Dear colleague,

A furnace whose temperature rises along the boat can grow the same oxide on every wafer, although the steam is used up on its way. For a growth rate proportional to p^m exp(−E/(kT)) the required profile is

1/T(z) = 1/T₀ + (m k/E) ln(1 − z/Lc).

Here z is the distance from the gas inlet end of the boat, T₀ the absolute temperature at z = 0, p the local partial pressure of steam, k Boltzmann's constant, and Lc the length over which uniform growth at the inlet rate would consume all the steam. I derive this below, show that the profile does enforce uniform growth, and work out what follows if your flow or your activation energy is off.

1. Premises

(a) The oxide thickness grows at the rate

R = A p^m exp(−E/(kT)),   (1)

with constants A > 0, m > 0 and E > 0. The rate does not depend on the thickness already grown, nor on the hydrogen released by the reaction.

(b) Steam oxidises silicon by Si + 2 H₂O → SiO₂ + 2 H₂. The wafers are the sole consumers of steam.

(c) The gas moves along the boat as a steady plug flow at constant total pressure P. Axial diffusion is left out, and the steam pressure at the wafer surfaces equals that of the stream at the same z.

(d) The wafers are closely spaced, so I treat their oxidising area as continuous, with a constant area S per unit length of boat. Each wafer has the temperature T(z), which you prescribe and hold fixed during the run.

2. The steam balance

Let F(z) be the number of steam molecules passing position z per unit time, and N the total number of gas molecules passing per unit time. By the reaction in (b), each H₂O molecule that disappears is replaced by one H₂ molecule. N is therefore the same at every z. The mole fraction of steam is F/N, and its partial pressure is

p(z) = P F(z)/N.   (2)

Because P and N are constants, p is proportional to F. The temperature does not enter this relation: heating the gas changes its density and its speed, but not the mole fraction.

Let n be the number of SiO₂ units per volume of oxide. In a slice of boat of length dz, the oxide volume grows by R S dz per unit time. This takes n R S dz units of SiO₂, each of which uses two H₂O molecules. The steam flow thus obeys

dF/dz = −2 n S R.   (3)

3. Uniform growth makes the pressure fall linearly

Now demand that R have the same value at every z. That value is fixed at the inlet, where p = p₀ and T = T₀:

R₀ = A p₀^m exp(−E/(kT₀)).   (4)

With R = R₀ the right-hand side of (3) is a constant, and integration from the inlet gives F(z) = F₀ − 2 n S R₀ z. Define

Lc = F₀/(2 n S R₀).   (5)

Then F(z) = F₀(1 − z/Lc), and by (2)

p(z) = p₀(1 − z/Lc).   (6)

The flow would reach zero at z = Lc, which is the meaning of Lc stated at the start. The linear fall follows from the demand for uniform growth, whatever the values of m and E.

4. The temperature that compensates

Set the local rate (1) equal to the inlet rate (4) and insert (6):

A p₀^m (1 − z/Lc)^m exp(−E/(kT)) = A p₀^m exp(−E/(kT₀)).

Cancel A p₀^m and take the logarithm, which is allowed for 0 ≤ z < Lc:

m ln(1 − z/Lc) − E/(kT) = −E/(kT₀).

Solving for 1/T gives

1/T(z) = 1/T₀ + (m k/E) ln(1 − z/Lc).   (7)

The logarithm is negative for z > 0, so 1/T falls and T rises towards the exhaust end. Written for T itself,

T(z) = T₀/[1 + (m k T₀/E) ln(1 − z/Lc)].   (8)

5. The profile enforces uniform growth

So far I assumed uniform growth and found the profile it needs. You will do the reverse: set the profile and let the steam deplete as it will. It remains to show that the steam then follows (6).

Write u = p/p₀ = F/F₀ and define the thermal enhancement of the rate

θ(z) = exp[(E/k)(1/T₀ − 1/T(z))].   (9)

The local rate is R = R₀ u^m θ. Dividing (3) by F₀ and using (5) gives, for any temperature profile,

du/dz = −(1/Lc) u^m θ(z),  u(0) = 1.   (10)

For profile (7) the exponent in (9) equals −m ln(1 − z/Lc), so that θ = (1 − z/Lc)^(−m). Separate the variables in (10) and integrate from the inlet to z:

∫ from u to 1 of dv/v^m = (1/Lc) ∫ from 0 to z of dz′/(1 − z′/Lc)^m.

On the right, substitute v = 1 − z′/Lc, with dz′ = −Lc dv. The right-hand side becomes

∫ from 1 − z/Lc to 1 of dv/v^m.

Both sides are now integrals of the same positive function up to the same upper limit. They are equal exactly when their lower limits are equal, so u = 1 − z/Lc. The rate is then R₀ u^m θ = R₀ at every z, as required.

6. Shape and reach of the profile

Differentiate (7) with respect to z. The left side gives −(1/T²) dT/dz and the right side gives −(m k/E)/(Lc − z). Hence

dT/dz = (m k T²/E)/(Lc − z).   (11)

At the inlet the slope is m k T₀²/(E Lc). Further along, T² grows and Lc − z shrinks, so the slope increases with z and the profile is convex. A straight ramp drawn between the two correct end temperatures therefore lies above the required profile everywhere between them.

If your furnace may not exceed a temperature Tm > T₀, solve (7) for the position at which T = Tm:

zm = Lc {1 − exp[−(E/(m k))(1/T₀ − 1/Tm)]}.   (12)

A boat can be compensated up to the length zm. Letting Tm grow without bound gives the end of the profile, Lc[1 − exp(−E/(m k T₀))]. This lies short of Lc: no finite temperature compensates the last stretch before the steam runs out.

The inlet pressure enters the profile through Lc. Put F₀ = N p₀/P and (4) into (5):

Lc = N p₀^(1−m) exp(E/(kT₀))/(2 n S A P).   (13)

For m = 1 the factor p₀^(1−m) equals 1. At fixed N, P and T₀ you can then change the steam fraction, and with it the growth rate, without changing the temperature profile. Doubling N doubles Lc and halves the inlet slope.

7. Why the rate must not depend on thickness

Suppose (1) carried an extra factor g(x), where x is the oxide thickness. While the thickness is uniform, g has the same value on all wafers and cancels from the comparison that led to (7). It does not cancel from (5): R₀ becomes R₀ g(x), and at fixed flow Lc becomes Lc/g(x). As the oxide thickens, the required profile would change, while yours stays fixed.

There is a remedy within the same equations. If you change the total flow N in proportion to g(x) at constant steam fraction, and slowly enough for the gas to remain in its steady state, F₀ follows g(x) and Lc keeps its value. Under premise (a), g = 1 and a constant flow suffices.

8. What a wrong setting does when m = 1

For m = 1, equation (10) integrates to u = exp[−(1/Lc) ∫ from 0 to z of θ dz′]. The growth rate relative to the inlet, ρ = R/R₀ = u θ, is therefore

ρ(z) = θ(z) exp[−(1/Lc) ∫ from 0 to z of θ(z′) dz′].   (14)

This holds for any temperature profile, and three cases are useful to you.

No tilt. With T = T₀ everywhere, θ = 1 and

ρ = exp(−z/Lc).   (15)

Wrong flow. Let the profile be made for Lc, while the total flow is q times the intended one at the same steam fraction. The inlet rate is unchanged, but by (5) the true consumption length is q Lc. The profile still gives θ = 1/(1 − z/Lc), whose integral from 0 to z is −Lc ln(1 − z/Lc). Putting q Lc for the prefactor length in (14) gives u = (1 − z/Lc)^(1/q), and

ρ = (1 − z/Lc)^(1/q − 1).   (16)

For q < 1 the exponent is positive, and the wafers at the exhaust end come out thin. For q > 1 they come out thick.

Wrong activation energy. Let the profile be made with E, while the true value is aE with a ≠ 1. Take R₀ as correctly known at T₀, so that Lc is correct too. Then θ = (1 − z/Lc)^(−a). With f = 1 − z/Lc, the integral in (14) is elementary:

ρ = f^(−a) exp[−(1 − f^(1−a))/(1 − a)].   (17)

Expanding to first order in z/Lc, the factor f^(−a) contributes +a z/Lc and the exponential contributes −z/Lc. Thus ρ = 1 + (a − 1) z/Lc to this order. If the true energy is smaller than the one you used, the tilt is too weak and the growth falls off from the inlet.

9. A boat in dilute steam at 850 °C

Take m = 1 and an inlet temperature of 850 °C, or T₀ = 1123.15 K. The kinetic data belong to a model system: an assumed activation energy E = 2 eV, an assumed inlet growth rate R₀ = 0.0015 nm/s, and an assumed oxide density n = 2.2 × 10²² SiO₂ units per cm³. The results are those of this model.

The gas enters with a steam mole fraction of 0.05 and a total flow N = 2 × 10²⁰ molecules per second. The wafers have a radius of 150 mm and stand at a pitch of 8 mm in a boat of length L = 1 m. Both faces oxidise, and I leave out the edges. A run of 2000 s grows R₀t = 3 nm.

The area per unit length is two wafer faces divided by the pitch, S = 17.7 m² per metre. The inlet steam flow is F₀ = 1.00 × 10¹⁹ molecules per second. Equation (5) gives

Lc = 8.57 m.

At the end of the boat the steam pressure has fallen to 0.883 of its inlet value. Equation (7) then prescribes these temperatures:

z = 0:  p/p₀ = 1,  T = 850.0 °C
z = 0.250 m:  p/p₀ = 0.971,  T = 851.6 °C
z = 0.500 m:  p/p₀ = 0.942,  T = 853.3 °C
z = 0.750 m:  p/p₀ = 0.913,  T = 855.0 °C
z = 1 m:  p/p₀ = 0.883,  T = 856.8 °C

The total rise is 6.78 K, and the slope at the inlet is 6.34 K/m. If the temperature may rise by at most 10 K above T₀, equation (12) allows a boat of 1.43 m, so the present one fits.

The compensating temperature (8) is plotted here for m = 1, E = 2 eV, an inlet at 850 °C and Lc = 8.57 m, continued beyond the end of the present boat, together with the straight line that has the inlet slope. Within the boat the two nearly coincide. Further on, the required temperature climbs ever more steeply away from the line.

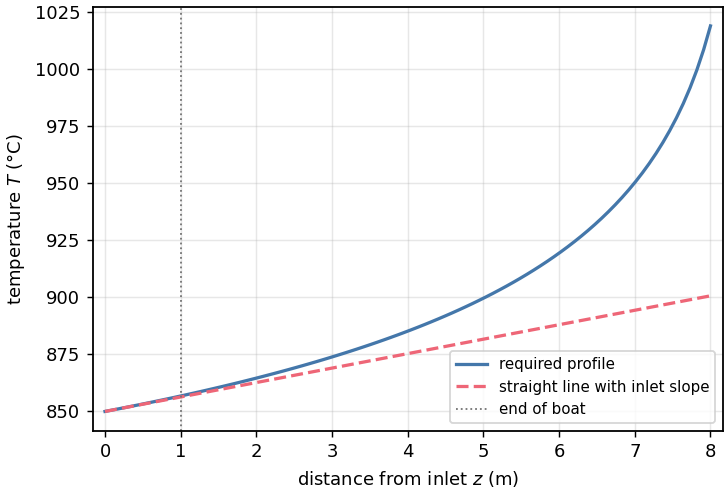

Without the tilt, (15) makes the growth on the last wafer 11.0 % lower than on the first.

A straight ramp between the same end temperatures is too hot by 0.12 K at the middle of the boat. Inserting this ramp in (14) gives a growth rate 0.20 % above the inlet value at the middle. At the far end the rate is 0.017 % below it, because the hotter middle has used more steam.

With the correct profile but a total flow of 0.9 times the intended one, (16) puts the last wafer 1.4 % below the first. With the correct flow but an assumed true activation energy of 0.9 times the value used for the profile, (17) puts it 1.2 % below.

With flow and energy as stated, the tilted profile brings the model's growth to 3 nm on every wafer, while the steam pressure falls by 11.7 % from one end of the boat to the other.